The Hartree function Yᵏ: differential equations and limits

Conventions and premises

Atomic units are used: lengths are in bohr, energies are in hartree, and two electrons a distance d apart repel with energy 1/d. The orbitals are nonrelativistic central-field orbitals,

ψa = Pa(r) S(la,ma;Ω)/r,

where S(l,m;Ω) is a spherical harmonic of the direction Ω, normalised to 1 on the unit sphere. A nuclear charge is written Q, because the letter Z is needed for a function. A prime means d/dr. The radial functions obey three premises.

(A) Each P is real and continuous, and ∫₀^∞ P² dr = 1.
(B) Near the origin P is a positive constant times r^(l+1) [1 + O(r)]. This fixes the sign of P.
(C) At large r, |P| is bounded by a decaying exponential.

For a pair of orbitals a and b put ρ = Pa Pb and L = la + lb. Premise (B) gives

ρ = c r^(L+2) [1 + O(r)], with c > 0.   (1)

The bracket ⟨a|rⁿ|b⟩ stands for the radial integral ∫₀^∞ rⁿ ρ dr, without an angular factor.

Problem 1. The potential of one multipole

The overlap distribution ψa*ψb is a sum of terms proportional to ρ(r) S(k,m;Ω)/r². Which k can occur? Find the Coulomb potential V of the distribution ρ(r) S(k,m;Ω)/r².

Solution. By the coupling rule for spherical harmonics, a rank k that occurs in the product of the two angular factors must satisfy |la − lb| ≤ k ≤ L with L + k even. From here on k is therefore an integer with 0 ≤ k ≤ L.

Take a field point (r,Ω) and a source point (s,Ω₁) a distance d apart. The Laplace expansion is

1/d = Σ [4π/(2k+1)] [min(r,s)ᵏ / max(r,s)ᵏ⁺¹] S(k,m;Ω) S*(k,m;Ω₁),

summed over all ranks and their components m.

Predict: how many terms of this sum survive the integration over Ω₁?

One survives, because the harmonics are orthonormal. The factor s² of the volume element cancels the 1/s² of the distribution, which leaves

V = [4π/(2k+1)] S(k,m;Ω) Yᵏ(ab;r)/r,   (2)

Yᵏ(ab;r) = ∫₀ʳ (s/r)ᵏ ρ(s) ds + ∫ᵣ^∞ (r/s)ᵏ⁺¹ ρ(s) ds.   (3)

Equation (3) defines the Hartree function. It is dimensionless and linear in ρ, and the k on the letter Y is a label. Where the labels are clear we write Y. Call the first integral Z and the second W, so that Y = Z + W. The part Z comes from the sources inside the radius r, and W from those outside.

Problem 2. Two first-order equations

Find differential equations for Z and Y that contain no integrals.

Solution. Take the powers of r out of the integrals:

Z = r⁻ᵏ ∫₀ʳ sᵏ ρ ds,   W = rᵏ⁺¹ ∫ᵣ^∞ s⁻ᵏ⁻¹ ρ ds.

Each is a product of two functions of r. Since ρ is continuous, the fundamental theorem of calculus applies. In Z the prefactor contributes −kZ/r and the upper limit contributes r⁻ᵏ rᵏ ρ = ρ. Thus

Z′ = ρ − kZ/r.   (4)

In W the variable is the lower limit, so its contribution has the opposite sign:

W′ = −ρ + (k+1)W/r.

Predict: does ρ appear in the equation for Y′?

It cancels. When r increases, a thin shell passes from the outer integral to the inner one, and at s = r both weights in (3) equal 1. Adding the two derivatives gives Y′ = [(k+1)W − kZ]/r. With W = Y − Z this becomes

Y′ = [(k+1)Y − (2k+1)Z]/r.   (5)

Equation (4) determines Z without reference to Y. Once Z is known, it acts as the source in (5).

Problem 3. One second-order equation

Eliminate Z from (4) and (5). Then show that the resulting equation is equivalent to the pair.

Solution. Multiply (5) by r and differentiate:

rY″ + Y′ = (k+1)Y′ − (2k+1)Z′.

Move Y′ to the right and insert (4):

rY″ = kY′ − (2k+1)ρ + k(2k+1)Z/r.

Predict: what happens to Z when (5) is used once more, now for the term kY′?

That term equals k(k+1)Y/r − k(2k+1)Z/r, so Z drops out. Division by r gives

Y″ − k(k+1)Y/r² = −(2k+1) Pa Pb/r.   (6)

For the converse, let Y be any solution of (6) and define

Z = [(k+1)Y − rY′]/(2k+1).

This definition is (5) rearranged. Differentiate it and use (6) for Y″:

(2k+1)Z′ = kY′ − rY″ = (2k+1)ρ − (k/r)[(k+1)Y − rY′].

The last bracket is (2k+1)Z, so (4) follows. The pair and the second-order equation therefore have the same solutions Y.

The factor 2k+1 can be checked against Poisson's equation. The Laplacian of S(k,m;Ω) Y/r is S(k,m;Ω) [Y″ − k(k+1)Y/r²]/r. With (2) and (6) this gives ∇²V = −4π ρ S(k,m;Ω)/r², which is −4π times the distribution of Problem 1.

Problem 4. The limit at large r

Find the behaviour of Y as r → ∞, with a bound on the remainder.

Solution. Define the multipole moment

M = ⟨a|rᵏ|b⟩.

It is finite by premise (C).

Predict: which of the two parts of Y carries the tail?

The inner part does, because its integral tends to M. Write the integral from 0 to r as the complete integral minus the piece beyond r:

Z = M/rᵏ − ∫ᵣ^∞ (s/r)ᵏ ρ ds.

Adding W gives

Y − M/rᵏ = ∫ᵣ^∞ [(r/s)ᵏ⁺¹ − (s/r)ᵏ] ρ ds.

For s ≥ r the first term of the bracket lies between 0 and 1, and (s/r)ᵏ is at least 1. The bracket therefore lies between −(s/r)ᵏ and 0, and

|Y − M/rᵏ| ≤ r⁻ᵏ ∫ᵣ^∞ sᵏ |ρ| ds.

By (C) the right side falls faster than any power of r. Hence

Y → ⟨a|rᵏ|b⟩/rᵏ as r → ∞.   (7)

The difference Z − M/rᵏ obeys the same bound, so W = Y − Z also falls faster than any power.

For k = 0 the moment is the radial overlap. Thus Y⁰(aa;r) tends to 1, while Y⁰(ab;r) tends to 0 for two orthogonal radial functions. For k ≥ 1 the function tends to 0.

Problem 5. The limit at small r

Find the first two terms of Y near the origin.

Solution. Define the inverse moment

N = ⟨a|r⁻ᵏ⁻¹|b⟩.

By (1) its integrand behaves as s^(L+1−k) at small s. Since k ≤ L, the integral converges.

Predict: is the leading term at small r set by the sources inside r or by those outside?

Inserting (1) in the inner part gives

Z = c r^(L+3)/(L+k+3) + O(r^(L+4)).

In the outer part, write the integral from r to ∞ as the complete integral minus the piece below r:

W = N rᵏ⁺¹ − rᵏ⁺¹ ∫₀ʳ s⁻ᵏ⁻¹ ρ ds = N rᵏ⁺¹ − c r^(L+3)/(L+2−k) + O(r^(L+4)).

Add the two parts. The difference of the fractions 1/(L+k+3) and 1/(L+2−k) has the numerator −(2k+1), so

Y = N rᵏ⁺¹ − (2k+1) c r^(L+3)/[(L+k+3)(L+2−k)] + O(r^(L+4)).   (8)

The exponent L+3 exceeds k+1 by at least 2. Therefore

Y/rᵏ⁺¹ → ⟨a|r⁻ᵏ⁻¹|b⟩ as r → 0.   (9)

If N ≠ 0, the function starts as rᵏ⁺¹, and this term comes from the sources outside r. Its coefficient is an integral over the whole of ρ. For a = b that integral is positive. For a ≠ b the product ρ can change sign, and N can be positive, negative or zero. If N = 0, equation (8) shows that Y starts as r^(L+3) with a negative coefficient.

Problem 6. Boundary conditions

Which conditions select the function (3) among the solutions of (6)? In which directions can (4) and (5) be integrated without amplifying an error in the starting value?

Solution. Two solutions of (6) differ by a solution of the homogeneous equation. The trial function rᵖ gives p(p−1) = k(k+1), with the roots p = k+1 and p = −k. The difference is therefore

A rᵏ⁺¹ + B r⁻ᵏ,

with constants A and B.

Predict: which end of the radial axis removes each constant?

The condition Y → 0 at the origin forces B = 0; this includes k = 0, where the second term is a constant. Boundedness at infinity forces A = 0. By (7) and (9) the function (3) meets both conditions. It is thus the unique solution of (6) that vanishes at the origin and stays bounded at infinity.

Now consider the pair. An error δZ in the starting value propagates according to δZ′ = −k δZ/r, so δZ is proportional to r⁻ᵏ. It does not grow with increasing r. Integrate (4) outward, starting from Z(0) = 0.

With Z fixed, an error δY obeys δY′ = (k+1)δY/r, so δY is proportional to rᵏ⁺¹. It shrinks with decreasing r. Integrate (5) inward from an outer radius R, starting from the value Z(R). This start omits W(R), and the resulting error at r ≤ R is

δY = −W(R) (r/R)ᵏ⁺¹.

By Problem 4, W(R) falls faster than any power of R.

Problem 7. The hydrogenic 1s orbital

For P = 2 Q^(3/2) r exp(−Qr), find Y⁰(1s,1s;r) from the differential equation, and check both limits.

Solution. Here k = L = 0 and ρ = 4Q³r² exp(−2Qr). Equation (6) reads

Y″ = −4Q³ r exp(−2Qr).

Try the particular solution (f + gr) exp(−2Qr), with constants f and g. Its second derivative is

(4Q²f − 4Qg + 4Q²gr) exp(−2Qr).

Matching the term in r gives g = −Q. The constant term must vanish, which gives f = −1. The general solution is

Y = Ar + B − (1 + Qr) exp(−2Qr).

Predict: what are A and B?

Boundedness gives A = 0, and Y(0) = 0 gives B = 1. Hence

Y⁰(1s,1s;r) = 1 − (1 + Qr) exp(−2Qr).   (10)

At large r this tends to 1, the normalisation integral, as (7) requires. At small r the expansion of the exponential gives

Y = Qr − (2/3)Q³r³ + O(r⁴).

This agrees with (8), because N = ⟨1s|r⁻¹|1s⟩ = Q and c = 4Q³, and the denominator in (8) is 3·2.

A second electron in the field of the nucleus and this cloud has the potential energy −(Q − Y)/r. The screened charge Q − Y runs from Q at the nucleus to Q − 1 far away.

Problem 8. Building blocks for an s–p pair

For an s orbital and a p orbital, Problem 1 leaves the single rank k = 1. Find Y for the source ρ = β (βr)ⁿ exp(−βr), with β > 0 and n = 3 or 4. Use the results for hydrogenic 2s and 2p orbitals of the same charge Q.

Solution. Put x = βr and t = βs in (3). Then Y = yₙ(x), where

yₙ(x) = (1/x) ∫₀ˣ tⁿ⁺¹ exp(−t) dt + x² ∫ₓ^∞ tⁿ⁻² exp(−t) dt.

For an integer j ≥ 0, repeated integration by parts gives

∫ₓ^∞ tʲ exp(−t) dt = j! exp(−x) (1 + x + x²/2! + … + xʲ/j!).

The integral from 0 to x is j! minus this expression. For n = 3 the inner and outer parts are

24/x − (x³ + 4x² + 12x + 24 + 24/x) exp(−x) and (x³ + x²) exp(−x).

For n = 4 they are

120/x − (x⁴ + 5x³ + 20x² + 60x + 120 + 120/x) exp(−x) and (x⁴ + 2x³ + 2x²) exp(−x).

In each sum the highest power cancels:

y₃ = 24/x − (3x² + 12x + 24 + 24/x) exp(−x),   (11)

y₄ = 120/x − (3x³ + 18x² + 60x + 120 + 120/x) exp(−x).   (12)

At large x the tails are 24/x and 120/x. At small x the outer integral gives the leading term (n−2)! x², so y₃ starts as x² and y₄ as 2x².

The hydrogenic functions are

P2s = (Q^(3/2)/√2) r (1 − Qr/2) exp(−Qr/2),
P2p = (Q^(5/2)/(2√6)) r² exp(−Qr/2).

With x = Qr their product is ρ = Q (2x³ − x⁴) exp(−x)/(8√3). By linearity, Y = (2y₃ − y₄)/(8√3).

Predict: with which power of r does this function start?

The terms in x² cancel, so N = 0 and the second term of (8) leads. For k = L = 1 that term is −3c r⁴/10. Here c = Q⁴/(4√3), so Y starts as −√3 x⁴/40. The full function is

Y = (√3/8) [(x³ + 4x² + 12x + 24 + 24/x) exp(−x) − 24/x].   (13)

Its tail is −3√3/(Qr), so ⟨2s|r|2p⟩ = −3√3/Q. For this pair the contributions to N from the two sides of the 2s node cancel.

Problem 9. Y¹(2s,2p) in boron

Take boron in the configuration 1s²2s²2p and model its orbitals with the two normalised functions

P1s = 2 α^(3/2) r exp(−αr),   u = (2/√3) ζ^(5/2) r² exp(−ζr).

The exponents α = 4.7 bohr⁻¹ and ζ = 1.3 bohr⁻¹ are assumed parameters, and all numbers below belong to this model. Let P2p = u, and let P2s be the normalised combination of P1s and u that is orthogonal to P1s. Find Y¹(2s,2p;r), its two limits and its minimum.

Solution. Put β₁ = α + ζ and β₂ = 2ζ. The overlap of the two functions is

σ = ∫₀^∞ P1s u dr = 8√3 α^(3/2) ζ^(5/2)/β₁⁴ = 0.2099.

The combination σP1s − u is orthogonal to P1s, and the integral of its square is 1 − σ². With D = √(1 − σ²) = 0.9777,

P2s = (σP1s − u)/D.

This is positive near the origin, as (B) requires. It changes sign where σP1s = u, at r = 0.436 bohr.

The product P1s u is proportional to r³ exp(−β₁r) and has the integral σ. The product u² is proportional to r⁴ exp(−β₂r) and has the integral 1. The sources of Problem 8 have the integrals 3! = 6 and 4! = 24. Therefore

ρ = [(σ²/6) β₁ (β₁r)³ exp(−β₁r) − (1/24) β₂ (β₂r)⁴ exp(−β₂r)]/D.

Predict: is any new integration needed to find Y?

None is needed, since (3) is linear in ρ. With (11) and (12),

Y¹(2s,2p;r) = [σ² y₃(β₁r)/6 − y₄(β₂r)/24]/D.   (14)

This function solves Y″ − 2Y/r² = −3ρ/r, vanishes at the origin and is bounded. The tails of y₃ and y₄ give Y → M/r, with

M = ⟨2s|r|2p⟩ = (4σ²/β₁ − 5/β₂)/D = −1.937 bohr.

Their leading terms at small argument give Y/r² → N, with

N = ⟨2s|r⁻²|2p⟩ = (σ²β₁²/6 − β₂²/12)/D.

Predict: ρ is positive near the nucleus. Does Y have to be positive there?

It does not, because N samples all radii. The region inside the node contributes 0.138 bohr⁻² and the region outside contributes −0.443 bohr⁻². The outer region outweighs the inner one, and N = −0.306 bohr⁻². In this model Y therefore leaves the origin downward as r², in contrast to the r⁴ of (13). The coefficient in (1) is c = σ²β₁⁴/(6D) = 9.74 bohr⁻⁴, so the next term of (8) is r⁴ times −3c/10 = −2.92 bohr⁻⁴.

The table compares (14) with its two limiting forms.

r in bohr | Y | Y/(Nr²) | Y/(M/r)
0.01 | −3.06 × 10⁻⁵ | 1.001 | 1.58 × 10⁻⁷
0.1 | −0.00326 | 1.067 | 1.68 × 10⁻⁴
0.5 | −0.108 | 1.41 | 0.0278
1 | −0.369 | 1.21 | 0.191
2 | −0.648 | 0.530 | 0.669
4 | −0.476 | 0.0974 | 0.9837
8 | −0.242 | 0.0124 | 1.000

At the smallest radius Y agrees with Nr² to better than one percent. At the largest it agrees with M/r to better than one percent.

The full function (14) is compared with its limiting forms Nr² and M/r in the figure, for α = 4.7 bohr⁻¹ and ζ = 1.3 bohr⁻¹; all three are negative, so they are drawn with the sign reversed. On the logarithmic axes the two limits are straight lines of slope 2 and −1. The curve of −Y leaves the first line and joins the second, and its peak at r = 2.17 bohr, which is the minimum of Y, lies below both.

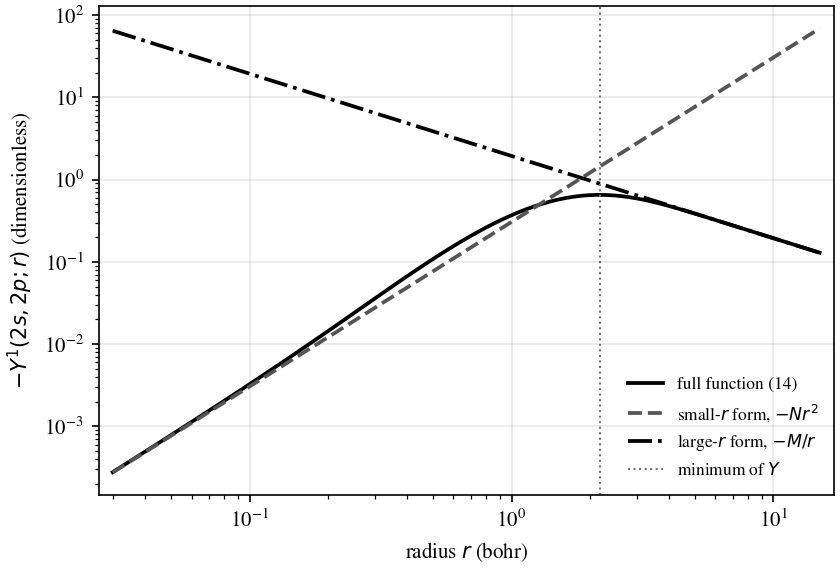

Predict: how are Y and Z related where Y has its minimum?

For k = 1, equation (5) reads Y′ = (2Y − 3Z)/r, so a stationary point has Y = 3Z/2. Solving Y′ = 0 numerically with (14) gives the minimum at r = 2.17 bohr, where Y = −0.6521. Direct integration of the inner part at that radius gives Z = −0.4347, which is two thirds of this value.

Problem 10. The 2s–2p exchange energy of the boron model

Define the radial integral

G¹ = ∫₀^∞ ρ(r) Y¹(2s,2p;r) dr/r.   (15)

Use (6) to show that G¹ is positive. Then find the exchange integral K, which is the Coulomb energy of the overlap distribution ψ2s*ψ2p with its complex conjugate.

Solution. Multiply (6), with k = 1, by Y and integrate from 0 to ∞. The right side becomes −3G¹. On the left, integration by parts turns the integral of YY″ into the boundary term YY′ minus the integral of (Y′)².

Predict: does the boundary term contribute?

It vanishes at both ends. Near the origin Y is of order r², and (5) makes Y′ of order r. At large r both Y and Z tend to M/r, so (5) gives Y′ → −M/r², and YY′ falls as 1/r³. What remains is

G¹ = (1/3) ∫₀^∞ [(Y′)² + 2(Y/r)²] dr.   (16)

The integrand is a sum of squares, so G¹ is positive although ρ changes sign. Numerical integration of (15) with the function (14) gives

G¹ = 0.3029 hartree = 8.24 eV,

and numerical integration of (16) gives the same value.

The angular factor of the s orbital is 1/√(4π), so the overlap distribution is ρ S(1,m;Ω)/(√(4π) r²). By (2) its potential is (4π/3) S(1,m;Ω) Y/(√(4π) r). Multiply this by the conjugate distribution and integrate over space. The harmonic is normalised, and the constants combine to (4π/3)/(4π) = 1/3. Thus, for each m,

K = G¹/3 = 0.101 hartree = 2.75 eV.

By the Slater–Condon rules, each pair of electrons with the same spin in a determinant of orthonormal orbitals contributes minus its exchange integral to the energy. In a determinant of 1s²2s²2p, one of the two 2s electrons has the spin of the 2p electron. Exchange between the 2p electron and the 2s shell therefore lowers the energy of the boron model by K = 2.75 eV.